\section*{When the source access region halves the transconductance}

A fin-gated GaN transistor has $N$ parallel fins of width $w$, repeated with pitch $p>w$. The conducting width under the gate is $W_f=Nw$. The source access region is an unpatterned electron sheet of width $W_a=Np$, so $W_a>W_f$. The aim is the drain current at which velocity saturation in the access sheet has reduced the extrinsic transconductance to half its low-current value.

\subsection*{Premises and conventions}

The drain current $I\ge 0$ flows from drain to source, and $q>0$ is the elementary charge. Fields and velocities are given as magnitudes. Five premises are used.

\begin{enumerate}
\item The access sheet has length $L$ and a uniform electron density $n_a$ per area that does not depend on current. The current spreads evenly over $W_a$. The contact and the transition from sheet to fins carry no voltage.
\item The electron velocity in the sheet follows, with mobility $\mu$, saturation velocity $v_s$ and exponent $b>0$,
\begin{equation}
v(E)=\frac{\mu E}{\left[1+(E/E_c)^b\right]^{1/b}},\qquad E_c=\frac{v_s}{\mu}.
\label{eq:velocity}
\end{equation}
\item The fins are in saturation with zero output conductance, $g_d=0$. With $V_i$ the voltage from the gate to the internal source node, where the access sheet meets the fins,
\begin{equation}
I=g_0\,(V_i-V_T),\qquad 0\le I\le I_m ,
\label{eq:intrinsic}
\end{equation}
where $g_0$ and the threshold voltage $V_T$ are constants.
\item The line (\ref{eq:intrinsic}) ends at the current of a fin sheet with density $n_a$ and velocity $v_s$, that is, at $I_m=qn_av_sW_f$.
\item Gate current is zero. Changes are slow enough for the static relations to hold, while temperature and trap occupation stay fixed.
\end{enumerate}

\subsection*{Step 1: from velocity to current}

The sheet carries $I=qn_aW_a v(E)$. Define the current scale and two pure numbers,
\begin{equation}
I_a=qn_av_sW_a,\qquad x=\frac{I}{I_a},\qquad e=\frac{E}{E_c}.
\label{eq:scales}
\end{equation}
Because $\mu E=v_s e$, equation (\ref{eq:velocity}) becomes
\begin{equation}
x=\frac{e}{(1+e^b)^{1/b}} .
\label{eq:xofe}
\end{equation}
Its slope, $dx/de=(1+e^b)^{-(1+1/b)}$, is positive. Each current therefore belongs to one field. Since $I$ is the same at every position along the sheet, so is $E$.

\textbf{Pause and predict.} The voltage is needed as a function of current. Which power of (\ref{eq:xofe}) removes the outer root?

Raise it to the power $b$:
\begin{equation}
x^b=\frac{e^b}{1+e^b}
\quad\Longrightarrow\quad
1-x^b=\frac{1}{1+e^b}.
\end{equation}
Dividing the first relation by the second gives $e^b=x^b/(1-x^b)$, hence
\begin{equation}
e=\frac{x}{(1-x^b)^{1/b}},\qquad 0\le x<1 .
\label{eq:eofx}
\end{equation}
The field grows without bound as $x\to1$, so $I_a$ is the upper limit of the current that the access sheet can carry.

\subsection*{Step 2: the differential source resistance}

The field is uniform, so the voltage across the access sheet is $V_s=EL=E_cLe$. Define the low-current resistance
\begin{equation}
R_0=\frac{E_cL}{I_a}=\frac{L}{qn_a\mu W_a}.
\label{eq:r0}
\end{equation}
Then (\ref{eq:eofx}) gives
\begin{equation}
V_s(I)=R_0I_a\,\frac{x}{(1-x^b)^{1/b}} .
\label{eq:vs}
\end{equation}

\textbf{Pause and predict.} Two resistances can be formed from this curve, the static ratio $V_s/I$ and the slope $dV_s/dI$. Which one will enter the transconductance?

Transconductance compares small changes, so the slope is the one to prepare. With $dI=I_a\,dx$ and the product rule,
\begin{equation}
\frac{dV_s}{dI}=R_0\left[(1-x^b)^{-1/b}+x\cdot\frac{1}{b}\,b\,x^{b-1}(1-x^b)^{-1/b-1}\right].
\end{equation}
Take out the factor $(1-x^b)^{-1/b-1}$. What remains in the bracket is $(1-x^b)+x^b=1$. Therefore
\begin{equation}
R_s(I)\equiv\frac{dV_s}{dI}=\frac{R_0}{(1-x^b)^{1+1/b}} .
\label{eq:rs}
\end{equation}
The static ratio is $R_0(1-x^b)^{-1/b}$. The slope exceeds it by the factor $1/(1-x^b)$.

\subsection*{Step 3: the extrinsic transconductance}

The internal source node lies above the source terminal by $V_s$. The voltages around the gate loop add to
\begin{equation}
V_{GS}=V_i+V_s(I)=V_T+\frac{I}{g_0}+V_s(I),
\label{eq:loop}
\end{equation}
where (\ref{eq:intrinsic}) has supplied $V_i$. The drain voltage does not appear, because $g_d=0$.

\textbf{Pause and predict.} Is it easier to differentiate $I$ with respect to $V_{GS}$, or $V_{GS}$ with respect to $I$?

Equation (\ref{eq:loop}) is already solved for $V_{GS}$, so differentiate it with respect to $I$:
\begin{equation}
\frac{dV_{GS}}{dI}=\frac{1}{g_0}+R_s(I).
\end{equation}
Both terms are positive. The relation can thus be inverted, and the extrinsic transconductance is the reciprocal slope,
\begin{equation}
g_{\mathrm{ext}}(I)=\frac{dI}{dV_{GS}}=\frac{g_0}{1+g_0R_s(I)} .
\label{eq:gext}
\end{equation}
At low current $R_s\to R_0$. With the pure number $\gamma=g_0R_0$,
\begin{equation}
g_{\mathrm{ext}}(0)=\frac{g_0}{1+\gamma}.
\label{eq:glow}
\end{equation}

\subsection*{Step 4: the halving condition}

\textbf{Pause and predict.} Must $R_s$ double for $g_{\mathrm{ext}}$ to halve?

Halving $g_{\mathrm{ext}}$ doubles the whole denominator of (\ref{eq:gext}), including its constant term 1:
\begin{equation}
1+g_0R_s=2(1+\gamma)
\quad\Longrightarrow\quad
g_0R_s=1+2\gamma .
\end{equation}
Division by $\gamma=g_0R_0$ gives
\begin{equation}
\frac{R_s}{R_0}=\frac{1+2\gamma}{\gamma}=2+\frac{1}{\gamma},
\end{equation}
so $R_s$ must more than double. Insert (\ref{eq:rs}) and take the reciprocal:
\begin{equation}
(1-x^b)^{(b+1)/b}=\frac{\gamma}{1+2\gamma}.
\end{equation}
Both sides are positive. Raising them to the power $b/(b+1)$ and solving for $x$ gives the result,
\begin{equation}
x_h^b=1-\left[\frac{g_0R_0}{1+2g_0R_0}\right]^{b/(b+1)},\qquad I_h=I_a x_h .
\label{eq:result}
\end{equation}

The bracket $r=\gamma/(1+2\gamma)$ has the slope $dr/d\gamma=1/(1+2\gamma)^2>0$. It rises from 0 towards $1/2$ as $\gamma$ runs from 0 to infinity. Equation (\ref{eq:result}) therefore has one solution between 0 and 1 for every $\gamma>0$, and $x_h$ falls as $\gamma$ grows. The two limits are
\begin{equation}
x_h\to1\quad(\gamma\to0),\qquad
x_h^b\to1-2^{-b/(b+1)}\quad(\gamma\to\infty).
\end{equation}

\textbf{Check yourself.} What would follow if the static ratio $V_s/I$ were put into (\ref{eq:gext}) by mistake?

The condition would read $(1-x^b)^{1/b}=r$, with the solution
\begin{equation}
x_{\mathrm{stat}}^b=1-r^b .
\label{eq:static}
\end{equation}
Since $r<1$ and $b>b/(b+1)$, $r^b$ is smaller than $r^{b/(b+1)}$. The mistake places the halving point at too high a current.

\subsection*{Step 5: can the fins deliver this current?}

Equation (\ref{eq:result}) applies to the device if $I_h$ lies on the intrinsic line, $I_h\le I_m$. Dividing by $I_a$ turns this into a condition on the layout:
\begin{equation}
x_h\le\frac{I_m}{I_a}=\frac{W_f}{W_a}.
\label{eq:layout}
\end{equation}

\textbf{Pause and predict.} Keep the fins fixed and widen the access sheet. Does the halving point move towards the end of the intrinsic line or away from it?

Let $\rho=W_a/W_f$, and let $\gamma_1$ be the value of $\gamma$ at $\rho=1$. With the fins fixed, $g_0$ and $I_m$ are constant, while (\ref{eq:r0}) gives $\gamma=\gamma_1/\rho$. Hence
\begin{equation}
\frac{I_h}{I_m}=\rho\,x_h(\gamma_1/\rho).
\end{equation}
Both factors grow with $\rho$. The product starts below 1 at $\rho=1$ and increases without bound, so it equals 1 at one width ratio $\rho_c$:
\begin{equation}
\rho_c\,x_h(\gamma_1/\rho_c)=1 .
\label{eq:rhoc}
\end{equation}
For $\rho>\rho_c$ the intrinsic line ends before the transconductance has halved.

\subsection*{Numerical illustration}

Consider a model device with 200 fins of width 200 nm at a pitch of 300 nm, and an access length of 1500 nm. These dimensions give $W_f=$ 0.0400 mm and $W_a=$ 0.0600 mm.

The remaining parameters are assumed, so the results belong to the model:
\begin{itemize}
\item sheet density $n_a=$ 10¹³ cm$^{-2}$;
\item mobility $\mu=$ 1500 cm$^2$\,V$^{-1}$\,s$^{-1}$;
\item saturation velocity $v_s=$ 1.5 × 10⁷ cm/s;
\item exponent $b=$ 1;
\item intrinsic transconductance per fin width $g_0/W_f=$ 500 S/m.
\end{itemize}

First evaluate the scales. Equations (\ref{eq:scales}) and (\ref{eq:r0}) give $I_a=$ 0.144 A and $R_0=$ 10.4 $\Omega$. With $g_0=$ 0.0200 S, the controlling number is $\gamma=$ 0.208.

\textbf{Pause and predict.} Use $\gamma$ to find $r$, then $x_h$, before reading on.

The bracket is $r=$ 0.147, and (\ref{eq:result}) yields
\begin{itemize}
\item $x_h=$ 0.617;
\item $I_h=$ 0.0889 A.
\end{itemize}
At this current $g_{\mathrm{ext}}$ has fallen from 0.0166 S to 0.00828 S. Equation (\ref{eq:loop}) places the point at $V_{GS}-V_T=$ 6.86 V, of which 2.41 V drops across the access sheet.

Now test the layout. The width ratio is $W_f/W_a=$ 0.667, which is larger than $x_h$. The halving point therefore lies on the intrinsic line, which ends at $I_m=$ 0.0961 A. The static resistance would have given $x_{\mathrm{stat}}=$ 0.853, beyond the end of the line, and so would have wrongly predicted that these fins never reach the halving point.

The drain current $I$ runs from zero almost to $I_m$ in the plot of $g_{\mathrm{ext}}$, with $g_0=$ 0.0200 S, $\gamma=$ 0.208, $I_a=$ 0.144 A and $b=$ 1 held fixed. The curve with the slope $dV_s/dI$ falls to half its low-current value at $I_h$, before the intrinsic line ends. With the static ratio $V_s/I$ put in by mistake, the curve starts at the same value but stays above half of it over the whole range shown.

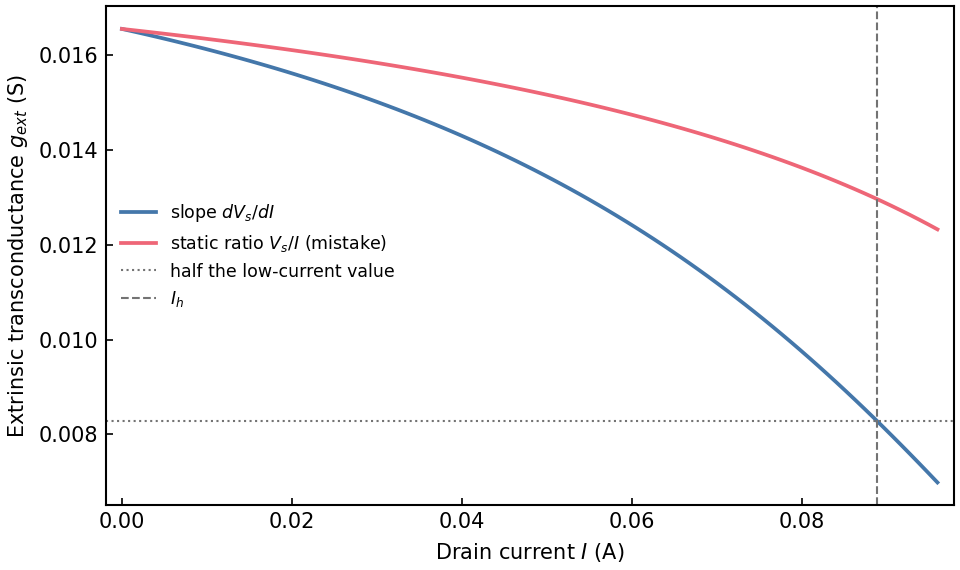

Finally, (\ref{eq:rhoc}) gives $\rho_c=$ 1.60, against the present $W_a/W_f=$ 1.50. With the same fins, an access sheet wider than 0.0640 mm keeps the transconductance above half its low-current value along the whole intrinsic line.